Work-function minimum of a depolarising electropositive layer

An electropositive adsorbate lowers the work function Φ of a metal because its dipole points outward. Each added dipole also weakens its neighbours. The competition gives Φ a minimum at the density

n_min = [2/(S a)]^(2/3), with S = 9.03 for a square layer,

where a is the polarisability volume of the adsorbate. At this density every dipole has fallen to one third of its isolated value μ0, for any positive μ0 and a. The derivation below gives the minimum, its depth and its width, and then puts in numbers for a model of potassium on Ni(100).

1. Premises and conventions

SI units are used, and e is the positive elementary charge. The z axis points from the metal into vacuum. A dipole moment μ is counted positive when its positive end points to the vacuum.

(a) The adsorbates form an infinite square lattice of spacing d and areal density n = 1/d². When n changes, d changes and the lattice stays square.

(b) An adsorbate together with its screening charge in the metal acts on its neighbours as one point dipole of moment μ along z. No separate image dipoles are added. Section 6 treats the case in which images multiply the lateral field by a constant.

(c) The moment responds linearly to the z component E of the field made by the other dipoles:

μ = μ0 + 4πε0 a E.

Here μ0 > 0 is the moment at vanishing density and a > 0 has the dimension of a volume. Both are independent of n.

(d) All dipoles have the same moment, as the translation symmetry of the lattice allows.

(e) The potential deep in the metal, measured from the Fermi level, is unaffected by the layer.

2. The field at one dipole

At lateral distance r and height z, a point dipole μ along z produces the potential

φ = μ z / [4πε0 (r² + z²)^(3/2)].

The field component is E = −∂φ/∂z. In the plane z = 0, only the derivative of the factor z in the numerator survives, so

E = −μ / (4πε0 r³).

The minus sign means that neighbours oppose each other. The neighbours sit at distances r = d √(i² + j²), where i and j are integers that are not both zero. Adding their fields gives

E = −μ S / (4πε0 d³) = −μ S n^(3/2) / (4πε0),

S = Σ' (i² + j²)^(−3/2).

The prime leaves out i = j = 0.

3. The lattice constant S

Group the terms by the integer N = i² + j². Jacobi's two-square theorem says that N can be written in this way in 4(D1 − D3) ways, counting order and signs. D1 and D3 are the numbers of divisors of N that leave remainder 1 and 3 on division by 4. Write N = m(2k + 1), where 2k + 1 is the odd divisor being counted. Its sign is then (−1)^k. The double series converges absolutely because the exponent 3/2 exceeds 1, so it may be rearranged into a product:

S = 4 ζ(3/2) β,

ζ(3/2) = Σ m^(−3/2), m = 1, 2, 3, …

β = Σ (−1)^k (2k + 1)^(−3/2), k = 0, 1, 2, …

To evaluate β, use

(2k + 1)^(−3/2) = (2/√π) ∫ √t exp[−(2k + 1)t] dt, from t = 0 to ∞.

The alternating geometric series under the integral sums to 1/(2 cosh t). Its partial sums lie between 0 and exp(−t), so sum and integral may be exchanged by dominated convergence. With t = u²,

β = (2/√π) ∫ u² / cosh(u²) du, from u = 0 to ∞.

This gives β = 0.8645 and S = 9.034.

A direct addition confirms the value. Sum all terms with |i| ≤ 30 and |j| ≤ 30, and replace the rest by the integral of 1/ρ³ over the plane outside a square of half-side L = 30 + 1/2, where ρ is the distance from the centre. In polar coordinates that integral is 4√2/L. The total is 9.034.

4. The self-consistent moment

Insert the field of section 2 into premise (c). The factors 4πε0 cancel:

μ = μ0 − S a n^(3/2) μ.

Collecting the terms in μ gives the Topping formula

μ(n) = μ0 / (1 + s), with s = S a n^(3/2).

The dimensionless number s measures the depolarisation. At s = 1 the moment has halved.

5. From moment to work function

Let ρ(z) now denote the charge density of the dipole layer averaged over planes parallel to the surface. The layer is neutral, so ∫ρ dz = 0. Its dipole moment per area is ∫zρ dz = nμ. The averaged potential obeys Poisson's equation φ'' = −ρ/ε0, and φ' vanishes on both sides of the layer. Integration by parts gives the step from the metal side to the vacuum side:

Δφ = ∫φ' dz = −∫zφ'' dz = nμ/ε0.

The boundary term zφ' is zero because φ' vanishes outside the layer. An electron has charge −e, so its energy just outside the surface falls by e nμ/ε0. By premise (e) the whole fall appears in the work function:

ΔΦ(n) = −e n μ(n)/ε0 = −(e μ0/ε0) n / (1 + S a n^(3/2)).

6. The minimum

ΔΦ is lowest where f(n) = n/(1 + s) is largest. Since s is proportional to n^(3/2), n ds/dn = 3s/2. The quotient rule gives

df/dn = [(1 + s) − 3s/2] / (1 + s)² = (1 − s/2) / (1 + s)².

The derivative is positive for s < 2 and negative for s > 2. The function f therefore rises to a single maximum at s = 2 and falls afterwards. It follows that

S a n_min^(3/2) = 2, so n_min = [2/(S a)]^(2/3),

μ(n_min) = μ0/(1 + 2) = μ0/3,

ΔΦ_min = −e μ0 n_min/(3ε0).

If the layer cannot reach n_min, f is still rising at the highest density available, and the lowest work function lies there.

The one third has a simple origin. A small relative increase in n raises the number of dipoles by the same fraction. It lowers each moment by the fraction (3/2) s/(1 + s) times that increase. The two effects balance when (3/2) s/(1 + s) = 1, which again gives s = 2. The parameters μ0 and a set the depth and the position, while the exponent 3/2 sets the ratio.

The same argument covers images whose only effect is to multiply the lateral field by a positive constant g, independent of n. Then s becomes g S a n^(3/2), and n_min is multiplied by g^(−2/3). The moment at the minimum remains μ0/3. An example is a charge q at height h above an ideal conducting plane, with h much smaller than d. Its contribution to the potential step is that of a moment qh, but its neighbours feel the charge and its image, a pair with moment 2qh. This gives g = 2. A value of a obtained under one premise must therefore be used under the same premise.

7. Shape of the curve and reading of data

Let x = n/n_min. Then s = 2x^(3/2), and the work-function change becomes

ΔΦ/ΔΦ_min = G(x) = 3x / (1 + 2x^(3/2)).

Neither μ0 nor a appears in G. Differentiation gives

G'(x) = 3(1 − x^(3/2)) / (1 + 2x^(3/2))².

Hence G'(1) = 0 and G''(1) = −1/2. Near the minimum,

G ≈ 1 − (x − 1)²/4.

The full formula shows how tolerant the minimum is to dosing errors. A density one fifth too low loses 1.3 % of the depth, and a density one fifth too high loses 0.80 %.

A measured minimum yields both parameters of the model:

a = 2/(S n_min^(3/2)),

μ0 = 3ε0 |ΔΦ_min|/(e n_min).

The initial slope then serves as an independent test. Since G'(0) = 3, the model requires

dΔΦ/dn at n = 0 to equal 3 ΔΦ_min/n_min.

Data that violate this relation contradict at least one of the premises.

8. Numerical illustration: potassium on Ni(100)

The clean work function is set to 5.02 eV, the compiled value for polycrystalline fcc nickel (Tran 2019). Its use for the (100) face is an assumption of the model. The potassium layer is described by an assumed isolated moment μ0 = 6 D, an assumed polarisability volume a = 30 Å³ and an assumed highest density of 5 × 10¹⁴ cm⁻². The results below belong to this model.

Step 1. The density at the minimum is

n_min = [2/(9.03 × 30 Å³)]^(2/3) = 3.79 × 10¹⁴ cm⁻².

The spacing is d = n_min^(−1/2) = 5.14 Å. This density lies below the assumed highest density, so the model layer reaches its minimum.

Step 2. The moment there is μ0/3 = 2 D. The field that causes the reduction follows from premise (c):

|E| = (μ0 − μ0/3)/(4πε0 a) = 4.00 V/nm.

Step 3. The change in work function is

ΔΦ_min = −e μ0 n_min/(3ε0) = −2.86 eV.

The lowest work function is therefore 2.16 eV.

The same formulas give the following points on the curve:

n = n_min/4: μ = 4.80 D, Φ = 3.31 eV
n = n_min/2: μ = 3.51 D, Φ = 2.51 eV
n = n_min: μ = 2 D, Φ = 2.16 eV
highest density: μ = 1.49 D, Φ = 2.22 eV

Past the minimum the work function rises again, although dipoles are still being added. Had every dipole kept its isolated moment, the lowering at n_min would have been three times as large, 8.57 eV, which exceeds the clean work function itself. In this model, depolarisation is what keeps the work function positive at n_min.

The work function Φ is plotted against the density n up to the assumed highest density, for the assumed a = 30 Å³, half that value and twice that value, with μ0 = 6 D and the clean work function of 5.02 eV held fixed. A larger a moves the minimum to a lower density and makes it shallower. With half the assumed a, Φ is still falling at the highest density, so the layer does not reach its minimum.

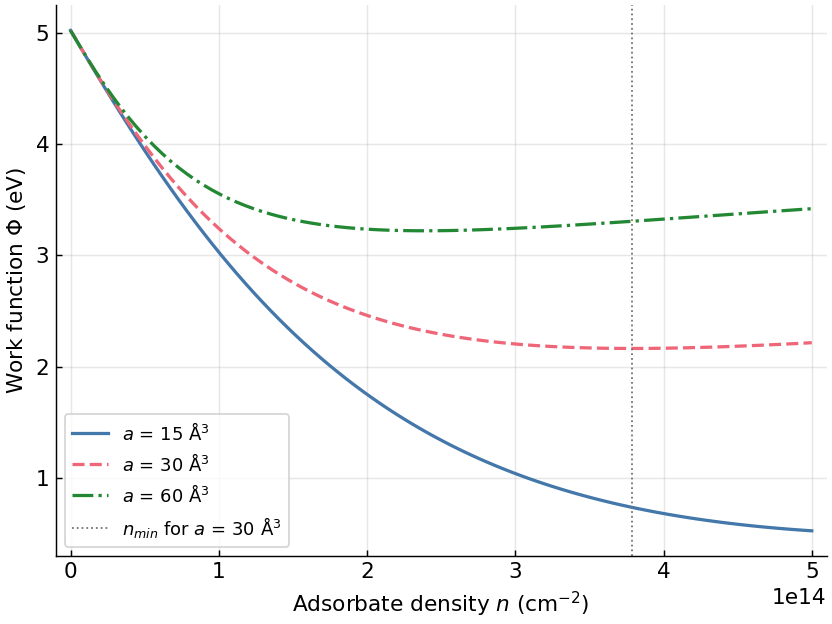

